# Intermolecular dipolar relaxation by translational diffusion and jumps

## Premises and result

A liquid contains like spins 1/2 of gyromagnetic ratio $\gamma$, distributed uniformly with number density $N$. The Larmor angular frequency is $\omega=2\pi\nu$, and in SI units $b_0=\mu_0\gamma^2\hbar/4\pi$. The intermolecular rate $1/T_1$ is obtained under four premises.

1. The spins sit at the centres of molecules, which move independently with self-diffusion coefficient $D$.
2. The closest approach $d$ acts as a cut-off: the coupling is zero at separations below $d$, and the motion is unobstructed.
3. In Torrey's model a molecule jumps at Poisson-distributed instants with mean waiting time $\tau$. The jump vector has the density $e^{-r/\lambda}/(4\pi\lambda^2r)$ with $\lambda^2=D\tau$, so that $\ell^2\equiv\langle r^2\rangle=6D\tau$. Abragam's continuous diffusion is the limit $\tau\to0$ at fixed $D$.
4. The coupling is treated to second order, with $\hbar\omega\ll k_BT$, and correlations between different spin pairs are dropped. With $\tau_d=d^2/2D$, weak coupling means $\epsilon=b_0(N/d^3)^{1/2}(\tau_d+\tau)\ll1$.

Define

$$R_0=\frac{2\pi}{5}\frac{b_0^2N}{Dd},\qquad x=\omega\tau_d,\qquad \alpha=\frac{\ell^2}{6d^2}.$$

**At zero frequency** the rate is a diffusion term plus a waiting-time term:

$$\frac1{T_1}=R_0\left[1+\frac{5\langle r^2\rangle}{12d^2}\right]=\frac{2\pi}{5}\frac{b_0^2N}{Dd}+\frac{\pi b_0^2N\tau}{d^3}.\tag{1}$$

**At low frequency** it decreases as the square root of $\omega$:

$$\frac1{T_1}=R_0\left[1+\frac{5\alpha}{2}-\frac{8+\sqrt2}{12}\sqrt x+O(x^{3/2})\right].\tag{2}$$

**At high frequency**, meaning $x\gg1$ and for jumps also $\alpha x=\omega\tau/2\gg1$,

$$\frac1{T_1}\simeq R_0\frac{3\,\Phi(\alpha^{-1/2})}{\alpha x^2}\ \ \text{(jumps)},\qquad \frac1{T_1}\simeq R_0\frac{3(2+\sqrt2)}{8x^{3/2}}\ \ \text{(diffusion)},\tag{3}$$

where

$$\Phi(z)=\frac{z^2-1+(z+1)^2e^{-2z}}{2z^3}.$$

These are limits of the general result

$$\frac1{T_1}=\frac{R_0}{5}\,[f(x)+4f(2x)],\qquad f(x)=-\frac{15}{2x}\,\mathrm{Im}\,\frac{\Phi(z)}{1+i\alpha x},\tag{4}$$

with $z^2=ix/(1+i\alpha x)$ and $\mathrm{Re}\,z>0$.

## Proof

Let $F(\mathbf r)=Y_{2m}(\hat{\mathbf r})/r^3$ for separations $r>d$ and zero otherwise, with $Y_{2m}$ normalised to unity on the sphere. Let $G(t)$ be the autocorrelation function of $F$, summed over the partners of one spin. Under premise 4 the Bloembergen–Purcell–Pound formula for like spins reads

$$\frac1{T_1}=\frac{6\pi}{5}b_0^2\,[J(\omega)+4J(2\omega)],\qquad J(\omega)=\int_0^\infty G(t)\cos\omega t\,dt.$$

The plane-wave expansion and the identity $(j_1/u)'=-j_2/u$ for spherical Bessel functions give the Fourier transform of $F$ as $-4\pi Y_{2m}(\hat{\mathbf k})\,j_1(u)/u$, with $u=kd$.

The jump density has the transform $A=1/(1+D\tau k^2)$. Averaging $A^n$ over the Poisson number $n$ of jumps gives $e^{-(1-A)t/\tau}$ for one molecule. Both partners move, so a Fourier component of their separation decays at the rate

$$\frac{2(1-A)}{\tau}=\frac{g}{\tau_d},\qquad g=\frac{u^2}{1+\alpha u^2}.$$

Parseval's theorem then gives

$$G(t)=\frac{2N}{\pi d^3}\int_0^\infty j_1^2(u)\,e^{-gt/\tau_d}\,du,$$

and the cosine transform is

$$J(\omega)=\frac{N}{15Dd}\,f(x),\qquad f(x)=\frac{15}{\pi}\int_0^\infty j_1^2(u)\,\frac{g}{g^2+x^2}\,du.\tag{5}$$

At $x=0$ the kernel is $1/g=u^{-2}+\alpha$. The integrals $\int_0^\infty j_1^2u^{-2}du=\pi/15$ and $\int_0^\infty j_1^2\,du=\pi/6$ give $f(0)=1+5\alpha/2$, which proves (1).

For $x>0$ the kernel is the real part of

$$\frac1{g+ix}=\frac1{ix}\left[1-\frac1{1+i\alpha x}\,\frac{u^2}{u^2+z^2}\right].$$

The standard Bessel integral

$$\int_0^\infty\frac{u^2j_1^2(u)}{u^2+z^2}\,du=\frac\pi2I_{3/2}(z)K_{3/2}(z)=\frac\pi2\Phi(z)\tag{6}$$

turns (5) into (4).

For small $z$, $\Phi=1/3-2z^2/15+z^3/9+\dots$, so $f=1+5\alpha/2-5\sqrt x/(6\sqrt2)+O(x^{3/2})$, which gives (2). For large $x$ and $\alpha>0$, $z$ tends to $\alpha^{-1/2}$ and $f\simeq15\Phi(\alpha^{-1/2})/(2\alpha x^2)$. For $\alpha=0$, $z=\sqrt{ix}$ grows without bound, $\Phi\simeq1/2z$ and $f\simeq15/(4\sqrt2\,x^{3/2})$. Insertion in (4) gives the two laws (3).

## Response of a fast-moving liquid

Take protons with $\gamma$ = 2.675 × 10⁸ s⁻¹ T⁻¹ at $\nu$ = 20 MHz. A methane-like model has four protons per molecule and these assumed parameters: 16 molecules per nm³, $d$ = 0.4 nm, $D$ = 5 × 10⁻⁹ m²/s and $\ell$ = 0.2 nm. All numbers below are results of the models.

Here $\tau_d$ = 16 ps, $\tau$ = 1.33 ps and $x$ = 0.00201. Equation (1) gives 0.0253 s⁻¹, of which the waiting-time term is the fraction $w$ = 0.0943. Equation (4) gives 0.0245 s⁻¹, or $T_1$ = 40.9 s.

**Question.** In which direction, and by what factor, does each of the following changes move the rate?

**(a) $D$ is halved at fixed $\ell$.** Both $\tau_d$ and $\tau$ double, so both terms of (1) double. Since $x$ also doubles and the kernel in (5) decreases with $x$, the factor at finite frequency is below 2.

**(b) $\ell$ is doubled at fixed $D$.** The jumps become four times rarer. The diffusion term is unchanged and the waiting-time term is quadrupled, so the rate rises by the factor $1+3w$.

**(c) $\ell$ is doubled at fixed $\tau$.** Now $D$ is quadrupled and the waiting-time term is unchanged. The rate falls by the factor $(1-w)/4+w$. The sign of the response to jump length thus depends on what is held fixed.

**(d) $d$ is increased by a quarter.** The strongest couplings are removed. The two terms scale as $d^{-1}$ and $d^{-3}$, so the rate falls by the factor $(4/5)(1-w)+(4/5)^3w$.

**(e) $\nu$ is multiplied by 16.** The square-root deficit in (2), which is 0.0352 in units of $R_0$, is quadrupled, and the rate falls.

**(f) The liquid is replaced by an ethane-like model.** This has six protons per molecule, the same $\ell$, and the assumed values 12 molecules per nm³, $d$ = 0.45 nm and $D$ = 3 × 10⁻⁹ m²/s. In (1) the proton density contributes a factor 1.12, the slower diffusion 1.67 and the larger cut-off 0.871. The first two outweigh the third, and the rate rises.

**Calculation.** The table gives the new rate divided by the reference rate. The predictions use (1), except for (e), which uses (2).

| Change | Predicted | From (4) |
|---|---|---|
| (a) $D$ halved | 2 | 1.97 |
| (b) $\ell$ doubled, $D$ fixed | 1.28 | 1.29 |
| (c) $\ell$ doubled, $\tau$ fixed | 0.321 | 0.327 |
| (d) $d$ increased by a quarter | 0.773 | 0.765 |
| (e) $\nu$ multiplied by 16 | 0.901 | 0.902 |
| (f) ethane-like model | 1.63 | 1.61 |

The columns agree within 3 per cent. Using (2) in every row brings the agreement within half a per cent.

## Response of a slow-moving liquid

Now give the methane-like model an assumed $D$ = 2 × 10⁻¹³ m²/s and take $\nu$ = 400 MHz, keeping $N$, $d$ and $\ell$. Then $x$ = 1010, $\alpha x$ = 41.9 and $\epsilon$ = 0.010, so premise 4 allows the weak-coupling treatment and (3) applies.

**Reasoning.** At fixed $\ell$, both $R_0$ and $x$ are proportional to $1/D$. The rate therefore scales as $D\,\omega^{-2}$ for jumps and as $D^{1/2}\omega^{-3/2}$ for continuous diffusion. Halving $D$ now lowers it, the reverse of (a).

By (6), $\Phi(\alpha^{-1/2})/\alpha=(2/\pi)\int_0^\infty j_1^2\,g\,du$, and $g$ decreases with $\alpha$. Longer jumps at fixed $D$ therefore lower the rate, the reverse of (b).

**Calculation.** Each ratio refers to the slow model with the same type of motion.

| Change | Motion | From (3) | From (4) |
|---|---|---|---|
| $D$ halved | jumps | 1/2 | 0.500 |
| $D$ halved | diffusion | 0.707 | 0.707 |
| $\nu$ doubled | jumps | 1/4 | 0.250 |
| $\nu$ doubled | diffusion | 0.354 | 0.354 |
| $\ell$ doubled, $D$ fixed | jumps | 0.442 | 0.443 |

The columns agree within 1 per cent. Since slower motion raises the rate at small $x$ and lowers it at large $x$, the rate at fixed $\omega$ and $\ell$ passes through a maximum as a function of $D$.

Where does this maximum lie, and how does the jump length act on either side of it? The plot shows (4) against $D$ for the methane-like model at $\nu$ = 400 MHz and fixed $N$ and $d$, for continuous diffusion and for jumps of root-mean-square length $\ell$ = 0.2 nm and $2\ell$. Each curve peaks where $x$ is of order unity; in the fast liquid the rate falls roughly as $1/D$ and longer jumps raise it, whereas in the slow liquid longer jumps lower it and it grows as $D$ for jumps and as $D^{1/2}$ for continuous diffusion.

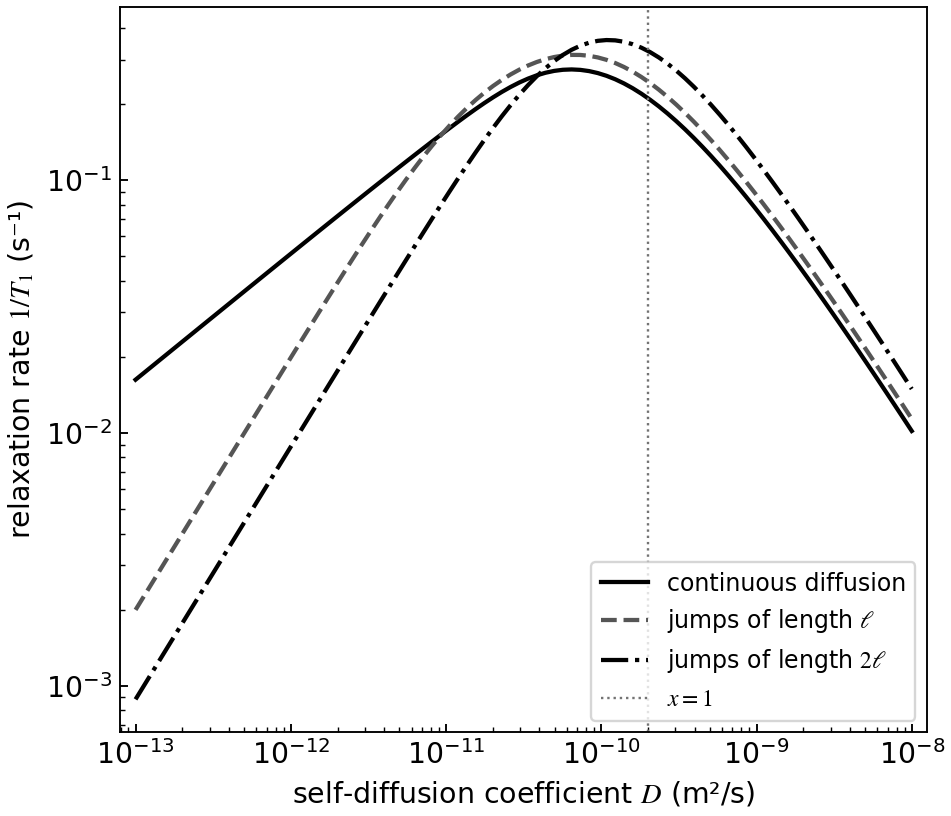

